# From amorphous to crystalline: the transition thickness of a thin film

**Conventions**

- Temperature is fixed, the substrate is thick and rigid, and the normal stress on the film's free face is zero.
- All film energies are Helmholtz free energies per substrate area.
- The film is continuous, flat and uniform. It is either wholly amorphous or wholly crystalline.
- Both states hold the same number of formula units per substrate area and have the same composition.
- The film thickness $h$ is that of the amorphous state, which is free of stress.
- Surface and interface energies do not depend on $h$ or on elastic strain. The cost of misfit defects is counted separately.

The difference that decides between the states is

$$D(h)=F_{\text{crystalline}}-F_{\text{amorphous}} .$$

The amorphous film is favoured where $D>0$, the crystalline film where $D<0$.

## Problem 1. Bulk energy at equal matter

A formula unit has volume $\Omega_a$ and bulk free energy $\varphi_a$ in the amorphous state, and $\Omega_c$ and $\varphi_c$ in the unstrained crystal. Find the bulk part of $D$ for an amorphous thickness $h$. Which volume belongs to the crystallisation energy?

**Solution.** The film holds $N=h/\Omega_a$ formula units per area. Crystallisation leaves $N$ unchanged, so the bulk part is

$$N(\varphi_c-\varphi_a)=-g\,h,\qquad g=\frac{\varphi_a-\varphi_c}{\Omega_a}.$$

Thus $g$ is the free energy released on crystallisation, per volume of *amorphous* material. It is positive when the bulk crystal is the stable phase.

The unstrained crystalline film has the thickness

$$h_c=N\Omega_c=r\,h,\qquad r=\frac{\Omega_c}{\Omega_a}.$$

Per volume of crystal the released energy is $g/r$, and $(g/r)\,h_c=g\,h$. Either volume may be used, provided that the thickness refers to the same state.

## Problem 2. The transition thickness

Each film has a free surface and an interface with the substrate. Let

$$G_a=\gamma_a+\gamma_{a|s},\qquad G_c=\gamma_c+\gamma_{c|s}.$$

Leave out strain for now. Find the thickness at which the favoured state changes, and the conditions for such a change.

**Solution.** The substrate's bulk energy is common to both states and cancels. With Problem 1,

$$D(h)=G_c-G_a-g\,h .$$

For $g>0$ this falls linearly with $h$. If also $G_c>G_a$, it starts positive and vanishes at

$$\boxed{h^*=\frac{G_c-G_a}{g}}$$

The amorphous film is favoured for $h<h^*$, the crystalline film for $h>h^*$.

The other signs give these cases:

- $g<0$ and $G_c<G_a$: the favoured state changes at the same $h^*$, but the crystal is favoured below it and the amorphous film above it.
- $g>0$ and $G_c\le G_a$, or $g=0$ and $G_c<G_a$: the crystal is favoured at every $h>0$.
- $g<0$ and $G_c\ge G_a$, or $g=0$ and $G_c>G_a$: the amorphous film is favoured at every $h>0$.
- $g=0$ and $G_c=G_a$: neither state is favoured at any $h$.

The amorphous state below $h^*$ therefore needs a lower sum of surface and interface energies, which outweighs its higher bulk energy.

## Problem 3. Elastic energy of a stretched crystalline film

The crystalline film is elastically isotropic, with Lamé constant $\lambda$ and shear modulus $\mu$. The substrate imposes the same small strain $\varepsilon$ in both in-plane directions. Find the elastic energy per unstrained crystal volume.

**Solution.** Let $e$ be the strain along the film normal. There is no shear strain, so linear elasticity gives

$$w(e)=\frac{\lambda}{2}(2\varepsilon+e)^2+\mu(2\varepsilon^2+e^2).$$

The free face carries no normal stress:

$$\frac{\partial w}{\partial e}=\lambda(2\varepsilon+e)+2\mu e=0
\quad\Rightarrow\quad
e=-\frac{2\lambda}{\lambda+2\mu}\,\varepsilon .$$

Then $2\varepsilon+e=\frac{4\mu}{\lambda+2\mu}\,\varepsilon$. Insertion gives

$$w=\left(2\mu+\frac{4\lambda\mu}{\lambda+2\mu}\right)\varepsilon^2
=M\varepsilon^2,\qquad
M=\frac{2\mu(3\lambda+2\mu)}{\lambda+2\mu}.$$

With Young's modulus $E=\mu(3\lambda+2\mu)/(\lambda+\mu)$ and Poisson's ratio $\nu=\lambda/[2(\lambda+\mu)]$, this is the biaxial modulus $M=E/(1-\nu)$. The energy is $M\varepsilon^2$ without a factor one half, because two in-plane directions are strained.

## Problem 4. Transition to a coherent crystal

Let $d_s$ be the in-plane spacing offered by the substrate and $d_c$ the matching spacing of the unstrained crystal. The misfit is

$$f=\frac{d_s-d_c}{d_c}>0 .$$

A coherent film takes up all of it, $\varepsilon=f$. Write $G_{c0}$ for the crystalline sum with a coherent interface, and $\Delta_0=G_{c0}-G_a>0$. Find the transition thickness for $g>0$.

**Solution.** Each formula unit of crystal stores $\Omega_cMf^2$. Per area this is

$$N\Omega_cMf^2=Khf^2,\qquad K=rM .$$

Hence

$$D_{\text{coh}}(h)=\Delta_0-(g-Kf^2)\,h,\qquad
h_{\text{coh}}=\frac{\Delta_0}{g-Kf^2}.$$

Strain lowers the net energy released and so raises the transition thickness. The denominator vanishes at

$$f_m=\sqrt{g/K}.$$

For $f\ge f_m$, $D_{\text{coh}}$ stays positive, and the amorphous film is favoured over the coherent crystal at every thickness.

## Problem 5. Strain relief by misfit defects

The crystal may keep a residual strain $\varepsilon$ between $0$ and $f$ and relieve the rest by two perpendicular sets of defect lines in the interface. Each line contributes a displacement $b$ and has an energy $\tau$ per length, independent of $h$ and of the line spacing. Find the residual strain of lowest energy.

**Solution.** To first order in strain, lines at spacing $p$ relieve the strain $b/p$. Thus $1/p=(f-\varepsilon)/b$. One set has line length $1/p$ per area, so two sets cost

$$\frac{2\tau}{p}=\Gamma(f-\varepsilon),\qquad \Gamma=\frac{2\tau}{b}.$$

The energy difference at given $\varepsilon$ is

$$D(h,\varepsilon)=\Delta_0+\Gamma(f-\varepsilon)+Kh\varepsilon^2-g\,h .$$

Its derivatives are

$$\frac{\partial D}{\partial\varepsilon}=-\Gamma+2\varepsilon Kh,\qquad
\frac{\partial^2D}{\partial\varepsilon^2}=2Kh>0 .$$

The stationary point $\Gamma/(2Kh)$ lies within the allowed range once $h$ reaches

$$h_k=\frac{\Gamma}{2Kf}.$$

Therefore

$$\hat\varepsilon(h)=
\begin{cases}
f, & h\le h_k,\\
\Gamma/(2Kh), & h\ge h_k .
\end{cases}$$

Below $h_k$ the derivative is negative for every $\varepsilon<f$, so the coherent film has the lowest energy. Above $h_k$ the residual strain falls as $1/h$.

## Problem 6. Transition to a partly relaxed crystal

Use the residual strain of Problem 5, with $g>0$ and $\Delta_0>0$.

(a) Show that there is a single transition thickness.

(b) Find it.

(c) Find its response to a change in $\Delta_0$.

**Solution.**

**(a)** Let $D(h)$ be the minimum of $D(h,\varepsilon)$ over $0\le\varepsilon\le f$. At fixed $\varepsilon$, $D(h,\varepsilon)$ is linear in $h$. A minimum over linear functions is concave.

At $h=0$ the minimum is $\Delta_0>0$, reached at $\varepsilon=f$. The choice $\varepsilon=0$ gives the upper bound

$$D(h)\le\Delta_0+\Gamma f-g\,h,$$

which becomes negative at large $h$. A concave function that starts positive and later becomes negative has a single zero. So there is one $h^*$, and it is finite even for $f\ge f_m$: defects remove the obstacle found in Problem 4.

**(b)** At $h_k$ the elastic energy is $Kh_kf^2=\Gamma f/2$, so

$$D(h_k)=\Delta_0+\frac{\Gamma f}{2}-g\,h_k .$$

If $D(h_k)\le0$, the zero lies at or below $h_k$, and $h^*=h_{\text{coh}}$.

If $D(h_k)>0$, the zero lies above $h_k$. There, with $\hat\varepsilon=\Gamma/(2Kh)$,

$$D(h)=B-\frac{\Gamma^2}{4Kh}-g\,h,\qquad B=\Delta_0+\Gamma f .$$

Multiplying $D=0$ by $-h$ gives

$$g\,h^2-B\,h+\frac{(\Gamma/2)^2}{K}=0 .$$

This quadratic is negative at $h_k$, so its two roots are real and lie on either side of $h_k$. The larger one is the transition:

$$\boxed{h^*=\frac{1}{2}\,\frac{B+\sqrt{B^2-g\Gamma^2/K}}{g}}$$

In the limit $K\to\infty$ at fixed $\Gamma$, $f$, $g$ and $\Delta_0$, the residual strain vanishes and $h^*\to(\Delta_0+\Gamma f)/g$.

The form of Problem 2 survives. Let $\varepsilon^*=\hat\varepsilon(h^*)$ and include the defects in the crystalline sum, $G_c^*=G_{c0}+\Gamma(f-\varepsilon^*)$. Then $D(h^*)=0$ reads

$$h^*=\frac{G_c^*-G_a}{g-K\varepsilon^{*2}} .$$

The numerator is at least $\Delta_0>0$, so the denominator is positive too.

**(c)** For $h^*\ge h_k$, $\partial D/\partial\varepsilon=0$ at the residual strain. For $h^*<h_k$, the residual strain stays fixed at $f$. In both cases $\hat\varepsilon$ contributes nothing to the first-order change of $D$. Along $D(h^*)=0$,

$$d\Delta_0+(K\varepsilon^{*2}-g)\,dh^*=0
\quad\Rightarrow\quad
\frac{dh^*}{d\Delta_0}=\frac{1}{g-K\varepsilon^{*2}} .$$

## Problem 7. Alumina on aluminium

An alumina film lies on the aluminium face whose three Miller indices all equal one, at 500 K. Aluminium has a linear expansion coefficient $\alpha_s$ of 23.1 ppm/K at 293 K (compiled value, Kaye and Laby Online, NPL). It is taken as constant up to the film temperature.

All other material parameters are assumed values of a model film. The misfit refers to 293 K; the energies and the modulus refer to the film temperature.

| Assumed parameter | Value |
|---|---|
| misfit $f_0$ | 0.03 |
| expansion coefficient $\alpha_c$ of the crystalline film | 7 ppm/K |
| biaxial modulus $M$ of the crystalline film | 300 GPa |
| volume ratio $r$ | 0.9 |
| crystallisation energy $g$ | 6 × 10⁸ J/m³ |
| crystalline surface, $\gamma_c$ | 1.5 J/m² |
| coherent crystalline interface, $\gamma_{c\vert s}$ | 0.5 J/m² |
| amorphous surface, $\gamma_a$ | 1.1 J/m² |
| amorphous interface, $\gamma_{a\vert s}$ | 0.6 J/m² |
| defect cost $\Gamma$ | 8 J/m² |

(a) Find the misfit at the film temperature.

(b) Find the transition thickness.

(c) Which state is favoured at 0.4, 0.6 and 1.2 nm?

(d) How far does $h^*$ move if the crystalline interface energy rises by 0.05 J/m²?

**Solution.**

**(a)** Cubic aluminium expands equally in all directions, and the model film is given equal in-plane expansion. Both spacings are scaled from 293 K by the temperature rise $\Delta T$:

$$f=\frac{(1+f_0)(1+\alpha_s\Delta T)}{1+\alpha_c\Delta T}-1 .$$

This gives $f$ = 0.0334. Aluminium expands more than the model film, so heating increases the misfit.

**(b)** The sums are $G_{c0}$ = 2 J/m² and $G_a$ = 1.70 J/m². Their difference $\Delta_0$ = 0.300 J/m² is positive, as the transition requires.

First find the branch. Coherence is kept up to $h_k$ = 0.443 nm. There $D(h_k)$ = 0.168 J/m², which is positive. The transition therefore lies on the partly relaxed branch, and the boxed formula of Problem 6 gives

**$h^*$ = 0.826 nm.**

The residual strain at the transition is 0.0179. As a check in the form of Problem 2, the crystalline sum with defects is $G_c^*$ = 2.12 J/m² and the net energy released is 5.13 × 10⁸ J/m³. The quotient $(G_c^*-G_a)/(g-K\varepsilon^{*2})$ is 0.826 nm.

Two simpler estimates bracket the result:

| Treatment of the misfit | Transition thickness (nm) |
|---|---|
| no misfit, $\Delta_0/g$ | 0.500 |
| partly relaxed crystal, $h^*$ | 0.826 |
| coherent crystal, $h_{\text{coh}}$ | 1.01 |

The order follows from the energies. Strain and defects add a positive cost to the misfit-free crystal, so $h^*$ lies above the first value. Relaxation lowers the energy of the coherent crystal, so $h^*$ lies below the last.

The bracketing of $h^*$ by the two simpler estimates can be read from the zeros of $D(h)$, plotted here for the three treatments of the misfit. The coherent and partly relaxed curves use $f$ = 0.0334, and all other parameters are those of the model film. The partly relaxed curve leaves the coherent one at $h_k$ and crosses zero between the other two, at $h^*$ = 0.826 nm.

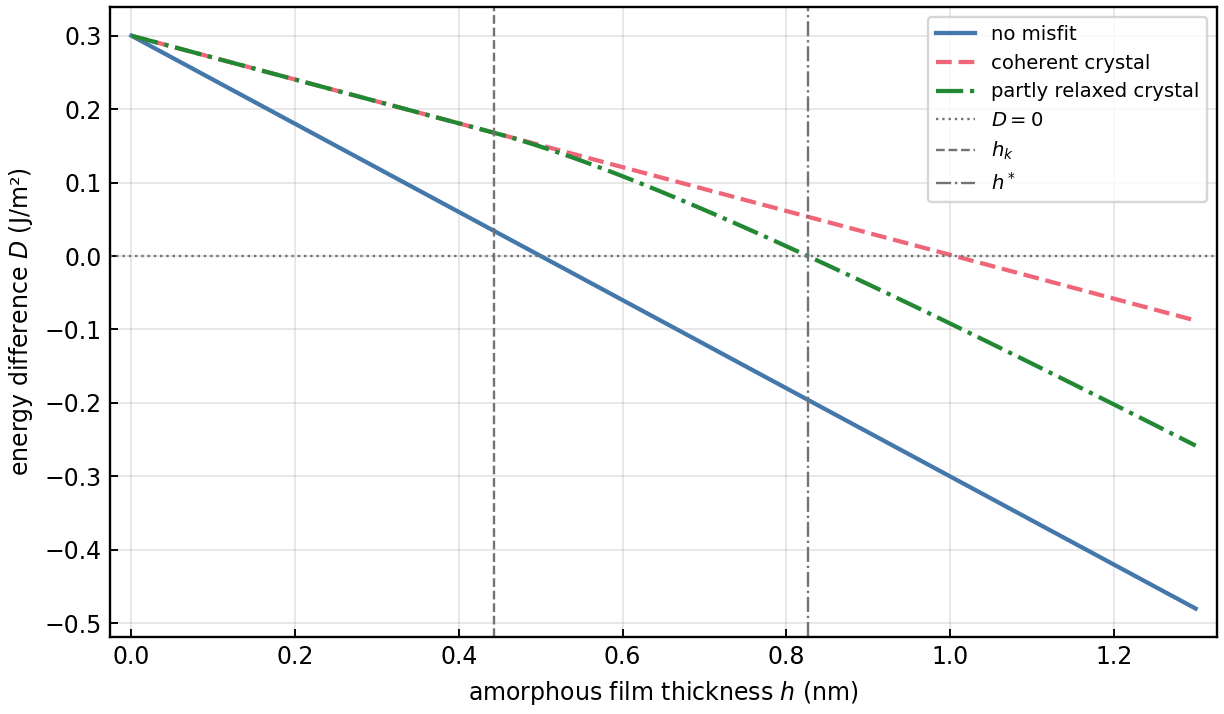

With the misfit kept at $f_0$ and all other parameters unchanged, the formula gives 0.772 nm. The difference from $h^*$ is the effect of unequal thermal expansion in this model.

**(c)** Use the coherent branch below $h_k$ and the relaxed branch above it:

| $h$ (nm) | Residual strain | $D$ (J/m²) | Favoured film |
|---|---|---|---|
| 0.4 | 0.0334 | 0.181 | amorphous |
| 0.6 | 0.0247 | 0.109 | amorphous |
| 1.2 | 0.0123 | −0.202 | crystalline |

**(d)** A higher crystalline interface energy raises $\Delta_0$ by the same amount. To first order,

$$\delta h^*=\frac{\delta\Delta_0}{g-K\varepsilon^{*2}},$$

which is 0.0974 nm. The amorphous range widens.

These thicknesses belong to the model film with the assumed energies, modulus and misfit. Within the stated premises, the model alumina film on this aluminium face is favoured as amorphous below 0.826 nm and as crystalline above it.